Bound-state probabilities after a sudden change of charge in a hydrogen-like ion

1. Problem and conventions

One electron is bound in the 1s state of a point charge Z. At time t = 0 the charge changes to Z′ and then stays fixed. We want the probability Pₙ that the electron is found in the bound level n of the new ion. Both charges are positive, and neither has to be an integer. The centre is fixed in space, the electron is nonrelativistic, and spin does not enter the Hamiltonian.

We use atomic units. Charges are in units of the elementary charge, lengths in Bohr radii a₀ = 0.0529 nm, energies in hartrees Eₕ = 27.21 eV, and times in ħ/Eₕ = 2.42 × 10⁻¹⁷ s. A prime marks a quantity after the change and does not mean a derivative. The Hamiltonians before and after are

H = −∇²/2 − Z/r,  H′ = −∇²/2 − Z′/r.  (1)

A spherically symmetric state is written as a radial function divided by r√(4π). The scalar product of two such states is then the integral of the product of their real radial functions over r. All radial integrals run from 0 to ∞. The initial state has energy −Z²/2 and is

ψ = u(r)/(r√(4π)),  u(r) = 2 Z^(3/2) r e^(−Zr).  (2)

For an integer m ≥ 0 and b > 0,

∫ r^m e^(−br) dr = m!/b^(m+1),  (3)

which gives ∫ u² dr = 1. We shall prove in two ways that the bound states reached are the ns states, with

Pₙ = 64 n⁵ (ZZ′)³ (Z − Z′)² (nZ − Z′)^(2n−4) / (nZ + Z′)^(2n+4).  (4)

For n = 2 the factor with exponent zero is read as 1, also at Z′ = 2Z. For n = 1 the powers of Z − Z′ cancel and leave

P₁ = 64 (ZZ′)³/(Z + Z′)⁶.  (5)

2. From a fast change to a projection

Let the charge ζ(t) move from Z to Z′ during a time τ, staying between these two values. Let U(t) be the unitary evolution operator of this process, so that the true state is U(t)ψ. Without the change, the state would be φ(t) = e^(iZ²t/2) ψ. The Schrödinger equation gives

d(U†φ)/dt = i U† (Z − ζ) φ/r.

A unitary operator preserves the norm, and by (3) the squared norm of φ/r is ∫ u²/r² dr = 2Z². The norm of the right side is therefore at most √2 Z |Z′ − Z|. Integration from 0 to τ gives

‖U(τ)ψ − φ(τ)‖ ≤ τ/τ₀,  τ₀ = 1/(√2 Z |Z′ − Z|).  (6)

The sudden limit is τ/τ₀ → 0. In this limit the state just after the change is still ψ, apart from an overall phase. For finite τ, the modulus of the projection on any normalised state differs from its sudden value by at most τ/τ₀. A sufficient condition for a small relative error in a nonzero Pₙ is thus τ ≪ τ₀√Pₙ.

After the change, each component of ψ along an eigenstate of H′ evolves by a phase factor, so its probability stays constant. The eigenstates of H′ are radial functions times spherical harmonics of angular momentum l. The state ψ has no angular dependence, and a spherical harmonic with l > 0 integrates to zero over all directions. Hence only s states are reached. If uₙ is the normalised radial function of the new ns state,

Pₙ = cₙ²,  cₙ = ∫ uₙ(r) u(r) dr.  (7)

3. First route: the overlap integral

This route takes the hydrogen-like eigenfunctions as known and evaluates (7) term by term.

Step 1. Write down the final states. With k = Z′/n, the ns state of H′ has energy Eₙ = −k²/2 and the normalised radial function

uₙ(r) = (2 k^(3/2)/n) r e^(−kr) L(2kr).  (8)

Here L is the associated Laguerre polynomial of degree n − 1 and upper index 1, in the convention

L(y) = Σ C(n, j+1) (−y)^j / j!,  j = 0, …, n − 1,  (9)

where C(n, j) is the binomial coefficient. Since L(0) = n, each uₙ is positive near the origin. This choice fixes the sign of cₙ.

Step 2. Reduce the overlap to a single integral. Define

J₁(b) = ∫ r e^(−br) L(2kr) dr,  J₂(b) = ∫ r² e^(−br) L(2kr) dr.

Inserting (2) and (8) into (7) gives

cₙ = (4 (Zk)^(3/2)/n) J₂(Z + k).  (10)

Differentiation with respect to b at fixed k brings down a factor −r, so J₂ = −dJ₁/db. It is therefore enough to find J₁.

Step 3. Sum the polynomial. By (3), term j of (9) contributes

C(n, j+1) (−2k)^j (j + 1)/b^(j+2)

to J₁. The factorial definition of the binomial coefficient gives (j + 1) C(n, j+1) = n C(n−1, j). The sum is then a binomial expansion:

J₁(b) = (n/b²) Σ C(n−1, j) (−2k/b)^j = n (b − 2k)^(n−1)/b^(n+1).  (11)

Step 4. Differentiate. The product rule gives

J₂(b) = n (b − 2k)^(n−2) [(n + 1)(b − 2k) − (n − 1)b]/b^(n+2).

The square bracket equals 2[b − (n + 1)k]. At b = Z + k it becomes 2(Z − nk), which is 2(Z − Z′) because nk = Z′. Also b − 2k becomes Z − k. Therefore

J₂(Z + k) = 2n (Z − Z′) (Z − k)^(n−2)/(Z + k)^(n+2).  (12)

Step 5. Collect the factors. Equations (10) and (12) give

cₙ = 8 (Zk)^(3/2) (Z − Z′) (Z − k)^(n−2)/(Z + k)^(n+2).  (13)

Now put k = Z′/n. The factor k^(3/2) supplies n^(−3/2). Clearing the fractions in Z − k and Z + k supplies n^(n+2)/n^(n−2) = n⁴. Together they make n^(5/2):

cₙ = 8 n^(5/2) (ZZ′)^(3/2) (Z − Z′) (nZ − Z′)^(n−2)/(nZ + Z′)^(n+2).  (14)

The square of (14) is (4), which completes the first derivation.

4. Second route: poles of a response function

This route uses no eigenfunction of H′. It solves an inhomogeneous Schrödinger equation with ψ as the source, and reads the energies and probabilities from the poles of the solution.

Step 1. Relate probabilities to poles. Choose κ > 0 such that −κ²/2 is not an eigenvalue of H′, and define

F(κ) = ⟨ψ| (H′ + κ²/2)⁻¹ |ψ⟩.

The operator H′ is self-adjoint, with discrete levels Eⱼ at negative energy and a continuum at E ≥ 0. The spectral theorem gives

F(κ) = Σ Pⱼ/(Eⱼ + κ²/2) + ∫ ρ(E) dE/(E + κ²/2).  (15)

The sum runs over the bound levels, and ρ(E) is the probability per unit energy in the continuum. The integral is finite for every κ > 0, since its denominator is at least κ²/2 and the total probability is 1. A populated level of energy −k²/2 therefore shows up as a pole at κ = k, and its probability is

P = limit of (κ² − k²) F(κ)/2 as κ → k.  (16)

At this stage the allowed values of k are unknown.

Step 2. Set up the driven equation. Let w(r) be the radial function of (H′ + κ²/2)⁻¹ψ. It is square-integrable, vanishes at r = 0 and has a finite slope there. It obeys

−(1/2) d²w/dr² − Z′w/r + κ²w/2 = u,  (17)

and F = ∫ u w dr.

Step 3. Take the Laplace transform. Define W(s) = ∫ e^(−sr) w(r) dr. Multiplying (17) by 2r removes the factor 1/r:

−r d²w/dr² − 2Z′w + κ² r w = 4 Z^(3/2) r² e^(−Zr).

Because w(0) = 0, the transform of d²w/dr² is s²W minus the slope of w at the origin. Multiplication by r acts on a transform as −d/ds, which removes this unknown constant. The left side thus becomes d(s²W)/ds − 2Z′W − κ² dW/ds. With (3) on the right side, we obtain a first-order equation:

(s² − κ²) dW/ds + 2(s − Z′) W = 8 Z^(3/2)/(s + Z)³.  (18)

Since u is proportional to r e^(−Zr), the response F equals −2Z^(3/2) times dW/ds at s = Z. Equation (18), taken at s = Z, expresses this derivative through W(Z), and so

F(κ) = [4 Z^(3/2) (Z − Z′) W(Z) − 2]/(Z² − κ²).  (19)

Step 4. Change the variable. Define

x = (s − κ)/(s + κ),  q = (Z − κ)/(Z + κ),  ν = Z′/κ,  (20)

and write W = Y(x)/(s + κ)². The point s = Z corresponds to x = q, and |q| < 1. Using dx/ds = 2κ/(s + κ)², the left side of (18) becomes

2κ [x dY/dx + (1 − ν)Y]/(s + κ)².

For the right side we need s + κ = 2κ/(1 − x) and s + Z = (Z + κ)(1 − qx)/(1 − x). Equation (18) then reads

x dY/dx + (1 − ν)Y = B (1 − x)/(1 − qx)³,  B = 16κ Z^(3/2)/(Z + κ)³.  (21)

Step 5. Select the solution. The Laplace transform of a square-integrable function is analytic in the half-plane Re s > 0. The map (20) sends this half-plane onto the disc |x| < 1. Hence Y has a power series that converges throughout the disc, including the point x = q:

Y = Σ yₙ x^(n−1).

Here and in the rest of this section, sums run over n = 1, 2, 3, …. Take ν to be a non-integer for now. The homogeneous solution of (21), x^(ν−1), is then not analytic at x = 0, so no multiple of it can be added.

The coefficient of x^m in 1/(1 − qx)³ is (m + 1)(m + 2) q^m/2. Multiplication by 1 − x gives

(1 − x)/(1 − qx)³ = Σ Aₙ x^(n−1),  Aₙ = (n/2) q^(n−2) [(n + 1)q − (n − 1)].  (22)

With q from (20), the square bracket is 2(Z − nκ)/(Z + κ), so

Aₙ = n (Z − nκ) q^(n−2)/(Z + κ),  (23)

and in particular A₁ = 1. The left side of (21) multiplies x^(n−1) by n − ν. Matching powers gives yₙ = B Aₙ/(n − ν), and therefore

W(Z) = [B/(Z + κ)²] Σ Aₙ q^(n−1)/(n − ν).  (24)

Step 6. Assemble the response. Insert (23) and (24) into (19), and use Z² − κ² = q (Z + κ)²:

F(κ) = 2/(κ² − Z²) + [64κ Z³ (Z − Z′)/(Z + κ)⁸] Σ n (Z − nκ) q^(2n−4)/(n − ν).  (25)

Step 7. Locate the poles. Suppose first that Z′/Z is not an integer. The point κ = Z is then not a pole. There q = 0, the sum in (24) reduces to its first term, and W(Z) = 1/[2Z^(3/2)(Z − Z′)]. This makes the numerator of (19) vanish together with the denominator.

The remaining singularities lie at ν = n, that is, at κ = k = Z′/n. They give the energies Eₙ = −Z′²/(2n²) and identify the summation index n as the principal quantum number.

Step 8. Take the limit (16). Near κ = Z′/n, term n of (25) diverges. The sum of the other terms stays finite because |q| < 1. Since n − ν = n(κ − k)/κ,

(κ² − k²)/[2(n − ν)] = κ(κ + k)/(2n) → k²/n.

In the same limit Z − nκ → Z − Z′ and q → (Z − k)/(Z + k). Hence

Pₙ = 64 (Zk)³ (Z − Z′)² (Z − k)^(2n−4)/(Z + k)^(2n+4).  (26)

With k = Z′/n, the factor k³ supplies n⁻³ and clearing the fractions supplies n⁸. The product is n⁵, and (26) becomes (4).

Finally, ψ depends continuously on Z in norm, while the eigenstates of H′ do not depend on Z. Each Pₙ is therefore continuous in Z, and the result extends to integer values of Z′/Z. This completes the second derivation.

5. What each route assumes

Both routes rest on the same physical premises. There is one nonrelativistic electron, and its initial state is the single exponential (2). The final potential is that of a fixed point charge Z′, centred where the initial orbital is centred. The change is sudden in the sense of (6). The agreement of the two routes checks the mathematics that leads from these premises to (4), and it does not test the premises.

The first route assumes the bound eigenfunctions (8) and (9), with their energies and their normalisation. An error in the normalisation constant would pass directly into cₙ. Beyond that input it needs the integral (3), the binomial theorem and one differentiation under the integral sign. Its sum is finite, and it makes no use of the continuum or of completeness. It delivers the signed amplitudes (14). For Z < Z′ < 2Z, for example, c₁ is positive and every other cₙ is negative in the convention of (8).

The second route assumes the spectral representation (15), with isolated levels below a continuum. It also assumes the conditions on w stated with (17). Vanishing at the origin removes a boundary term from the Laplace transform, and square-integrability selects the solution that is analytic in the disc. It needs no Laguerre polynomial, no normalisation constant of a final state and no formula for the levels, because the populated energies come out as pole positions. The amplitudes enter (15) as squares, so this route delivers probabilities without signs.

In both routes the exponential form of ψ is what closes the calculation. In the first it combines with e^(−kr) into the single exponential of (10). In the second it turns the response into a derivative of the Laplace transform at the single point s = Z.

6. Application: the electron left behind by fast photoionisation

Consider a two-electron ion with nuclear charge Z′. As a model of its ground state, put both electrons, with opposite spins, into the orbital (2), and choose Z to minimise the energy. The two kinetic energies add up to Z², and the two attractions to the nucleus add up to −2ZZ′. By Gauss's law, the charge cloud of one electron gives the other a potential energy

V(r) = [1 − (1 + Zr) e^(−2Zr)]/r.

By (3), the mean repulsion is ∫ u² V dr = Z − 3Z/8 = 5Z/8. The total energy Z² − 2ZZ′ + 5Z/8 has its minimum at

Z = Z′ − 5/16.  (27)

For Li⁺, Z′ = 3 and Z = 2.6875.

We assume that photoionisation removes one electron at once, and that this electron has no further interaction or exchange with the one that stays. Because the spatial state is a product, the remaining electron is left in the orbital (2), now in the field of the bare charge Z′. Equation (4) then gives the model's probabilities for the states of Li²⁺ per photoionisation event. By energy conservation, an event that leaves level n lowers the kinetic energy of the outgoing electron by Eₙ − E₁ = (Z′²/2)(1 − 1/n²), compared with an event that leaves the ground state.

The same model describes a double donor in a semiconductor with one isotropic parabolic band. We assume a point charge Z′ = 2, an effective mass m* = 0.3 mₑ, where mₑ is the free-electron mass, and a relative permittivity ε = 12. The Hamiltonian takes the form (1) when lengths are measured in a₀ε mₑ/m* = 2.12 nm and energies in Eₕ m*/(mₑε²) = 56.7 meV. Equation (27) gives Z = 1.6875.

The numerator and denominator of (4) have the same total degree in the charges, so Pₙ is a function of the ratio Z′/Z. The assumed mass and permittivity thus drop out of the probabilities. The ratio is 1.116 for lithium and 1.185 for the model donor.

By completeness, the probability that the second electron also becomes free is 1 minus the sum of all Pₙ. To bound the error from stopping this sum at n = N, write (26) as

Pₙ = 64 (ZZ′)³ (Z − Z′)² q^(2n)/[n³ (Z² − k²)⁴],  (28)

with k = Z′/n and q = (Z − k)/(Z + k). Take N > Z′/Z. For n > N we have ln q = −2 artanh(k/Z) ≤ −2k/Z, so q^(2n) ≤ e^(−4Z′/Z). Also k < Z′/N, and the sum of 1/n³ over n > N is less than 1/(2N²). The omitted probability is therefore less than

T = 32 (ZZ′)³ (Z − Z′)² e^(−4Z′/Z)/[N² (Z² − Z′²/N²)⁴].  (29)

With N = 100, T is 6.9 × 10⁻⁷ for lithium and 1.6 × 10⁻⁶ for the donor. The remainder in the last row of the table exceeds the probability of losing the second electron by less than T.

Final state | Lithium model (%) | Donor model (%)
1s | 99.097 | 97.861
2s | 0.433 | 1.104
3s | 0.074 | 0.177
4s | 0.026 | 0.062
5s up to n = 100 | 0.036 | 0.085
Remainder | 0.333 | 0.711

In both models 2s is the most probable excited bound state. It lies 91.8 eV above the ground state in Li²⁺ and 85.0 meV above it in the singly ionised donor. The donor has the larger charge ratio and the smaller probability of ending in 1s.

The 1s probability has a rounded maximum of 1 at Z′ = Z, and both models, marked at Z′/Z = 1.116 and 1.185, lie close enough to it that the electron rarely leaves 1s. The figure shows (4) for n = 1 to 4 against Z′/Z, together with the probability that the electron becomes free, approximated by 1 minus the sum of Pₙ up to n = 20. A large drop in the charge mostly frees the electron, whereas a large rise leaves it bound, with 2s and then 3s taking over as the most probable state.

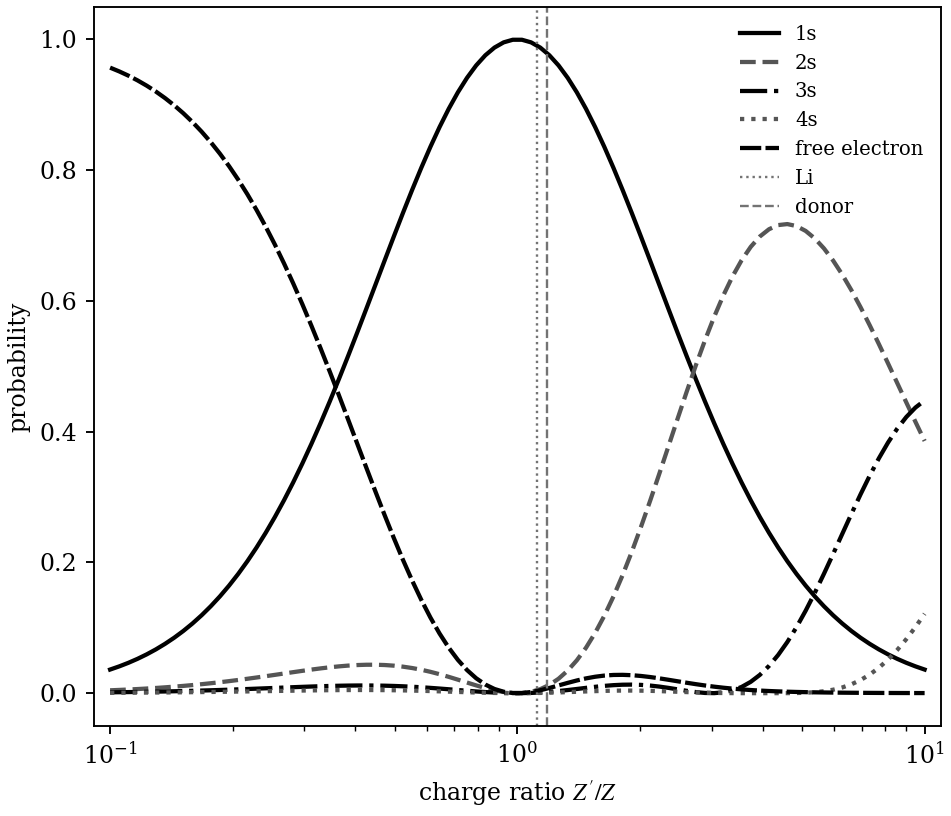

If the loss of screening is modelled as a charge that moves from Z to Z′ in a time τ, the bound (6) applies, with τ₀ = 2.04 × 10⁻¹⁷ s for lithium and τ₀ = 1.56 × 10⁻¹⁴ s for the donor. The sufficient condition τ ≪ τ₀√P₂ for a small relative error in the 2s probability becomes τ ≪ 1.3 × 10⁻¹⁸ s for lithium and τ ≪ 1.6 × 10⁻¹⁵ s for the model donor.